# Affinity conductance: Si from SiCl₄ and H₂ at 1500 K

## Conventions and premises

Reaction, with pure solid Si at unit activity:

$$\mathrm{SiCl_4 + 2H_2 = Si(s) + 4HCl}$$

- Written as $\sum_j \nu_j X_j = \text{solid}$: $\nu_1=1$ (SiCl₄), $\nu_2=2$ (H₂), $\nu_3=-4$ (HCl).
- $J$: moles of Si deposited per area and time; $J>0$ is deposition.
- $p_j$: bulk partial pressure; $p_j^s$: pressure at the surface; $p^\circ$ = 100000 Pa.
- Affinity of the bulk gas, with equilibrium constant $K$:

$$A = RT\ln\Big[K\prod_j (p_j/p^\circ)^{\nu_j}\Big]$$

- Premises: ideal gases; steady state; this one reaction, at the surface alone; surface equilibrium; an isothermal gas film with transfer coefficients $h_j$ and no net convective term.

Model gas: $p_1$ = 5000 Pa, $p_2$ = 83000 Pa, $p_3$ = 12000 Pa. Assumed transfer coefficients: $h_1$ = 0.05 m/s, $h_2$ = 0.2 m/s, $h_3$ = 0.1 m/s. Assumed affinity: $A$ = 500 J/mol, so $A/RT$ = 0.0401. With the pressures, this fixes the model's $K$ at 0.00627. All fluxes below are the model's.

## Wrong attempt: the answer is false

**W1.** The precursor flux equals the Si flux:

$$J = \frac{h_1(p_1-p_1^s)}{RT}$$

**W2.** H₂ and HCl both have a larger $h_jp_j$ than SiCl₄, so their surface pressures are set to the bulk values: $p_2^s=p_2$, $p_3^s=p_3$.

**W3.** Surface equilibrium then leaves one term, linearised for a small departure:

$$\frac{A}{RT}=\ln\frac{p_1}{p_1^s}\approx\frac{JRT}{h_1p_1}$$

**W4.** Hence

$$J_w=\frac{A}{RT}\,\frac{h_1p_1}{RT}$$

Wrong answer: $J_w$ = 8.04 × 10⁻⁴ mol m⁻² s⁻¹.

## Symptom

Put $J_w$ back into the transport of all three gases. Four HCl must leave per Si, so the surface pressure of HCl is

$$p_3^s=p_3+\frac{4J_wRT}{h_3}$$

This is 1.240 × 10⁴ Pa. With the other two surface pressures found likewise, the affinity at the surface is

$$A^s=A+RT\sum_j\nu_j\ln\frac{p_j^s}{p_j}$$

Its value is −1680 J/mol. The premise demands zero. The negative sign means that the gas at the surface would etch silicon, while $J_w$ claims deposition.

## Faulty line

The fault is W2. It compares $h_jp_j$ between gases and ignores the stoichiometry. HCl rises at the surface by 3.34 %, but this rise enters the affinity four times:

$$4RT\ln(p_3^s/p_3)$$

That is 1640 J/mol, more than the whole driving affinity of 500 J/mol. A pressure change may be dropped if its effect on the affinity is small against $A$; smallness against $p_3$ does not suffice.

## Mended derivation

**1. Transport.** Species $j$ flows to the surface at the rate $\nu_jJ$; a negative value means flow away from it:

$$\nu_jJ=\frac{h_j(p_j-p_j^s)}{RT}\quad\Rightarrow\quad\frac{p_j^s}{p_j}=1-\frac{\nu_jJRT}{h_jp_j}$$

**2. Surface equilibrium.** $K\prod_j(p_j^s/p^\circ)^{\nu_j}=1$. Dividing this out of the bulk expression removes $K$:

$$\frac{A}{RT}=\sum_j\nu_j\ln\frac{p_j}{p_j^s}=-\sum_j\nu_j\ln\Big(1-\frac{\nu_jJRT}{h_jp_j}\Big)$$

**3. Small departure.** Each term on the right vanishes at $J=0$ and increases with $J$. For $A>0$, therefore, $J>0$, every term is positive, and none exceeds the sum:

$$\Big|\ln\frac{p_j^s}{p_j}\Big|\le\frac{A}{|\nu_j|RT}$$

So $A\ll RT$ makes every fractional pressure change small, and $-\ln(1-x)\approx x$ applies to each gas.

**4. Result.** One factor $\nu_j$ comes from the flux, the other from the equilibrium condition. Their product is positive for reactants and products alike:

$$\boxed{J=\frac{A/RT}{\sum_j\rho_j},\qquad \rho_j=\frac{RT\,\nu_j^2}{h_jp_j}}$$

The $\rho_j$ add like resistances in series. For this reaction:

$$\sum_j\rho_j=RT\left(\frac{1}{h_1p_1}+\frac{4}{h_2p_2}+\frac{16}{h_3p_3}\right)$$

## Numbers

| Gas | $\nu_j^2$ | $\rho_j$ (m² s/mol) | Share of sum (%) |
|---|---|---|---|
| SiCl₄ | 1 | 49.9 | 22.8 |
| H₂ | 4 | 3.01 | 1.37 |
| HCl | 16 | 166 | 75.9 |

Mended answer: $J$ = 1.83 × 10⁻⁴ mol m⁻² s⁻¹.

**Check without linearisation.** Solving the logarithmic equation of step 2 numerically gives 1.832 × 10⁻⁴ mol m⁻² s⁻¹, which differs from the linear result by 0.18 %.

## Size of the error

The affinity cancels from the ratio:

$$\frac{J_w}{J}=\frac{\sum_j\rho_j}{\rho_1}$$

This equals 4.39: the precursor-only formula overstates the flux by 339 %.

It also misdirects the remedy. At fixed bulk pressures, and thus fixed $A$:

- Doubling $h_1$ doubles $J_w$, but multiplies the mended $J$ by 1.13.
- Doubling $h_3$ leaves $J_w$ unchanged, but multiplies the mended $J$ by 1.61.

HCl removal is the larger resistance whenever

$$h_3p_3<16\,h_1p_1$$

The model gas meets this condition although its HCl pressure exceeds its SiCl₄ pressure. If $h_3\to0$ with everything else fixed, the HCl term dominates the sum and

$$J\to\frac{A}{RT}\,\frac{h_3p_3}{16RT}$$

HCl removal is then the controlling transport resistance.

The mended flux follows the HCl-removal limit at small $h_3$ and flattens out below $J_w$ at large $h_3$. It is plotted with that limit and $J_w$ against $h_3$, for the model gas at $A$ = 500 J/mol, with $h_1$ = 0.05 m/s and $h_2$ = 0.2 m/s held fixed. The limit crosses $J_w$ at $h_3$ = 0.333 m/s, where the HCl and SiCl₄ resistances are equal.

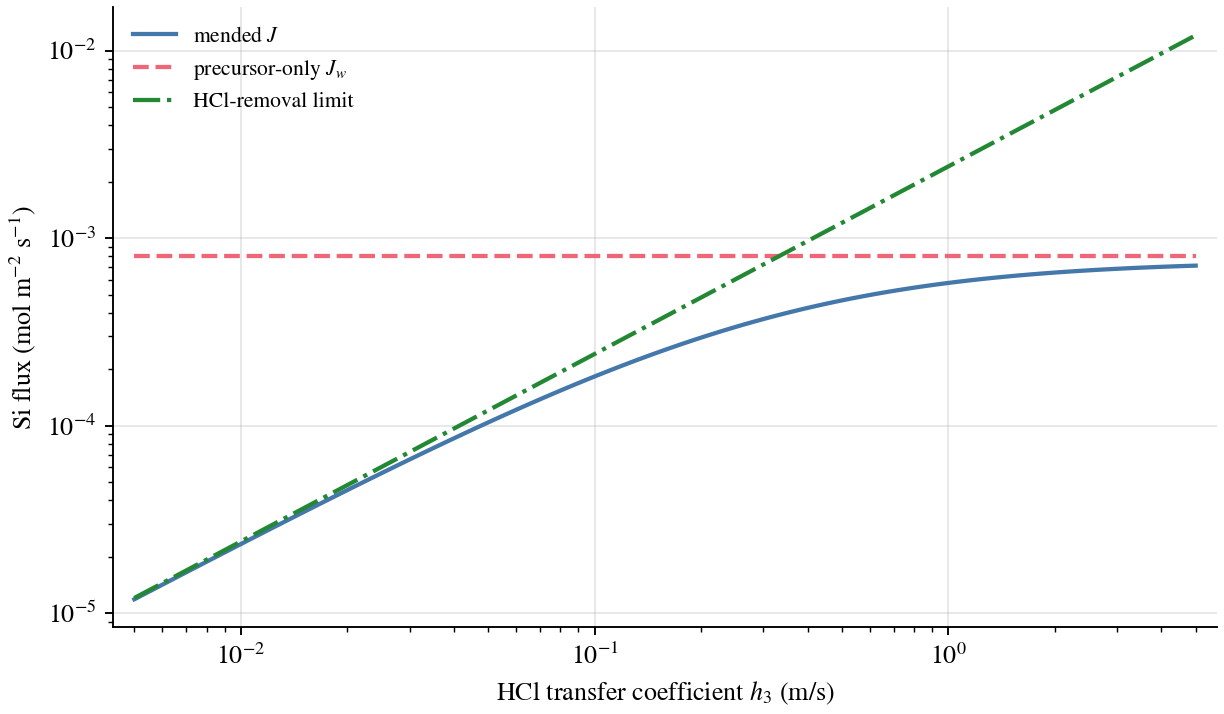

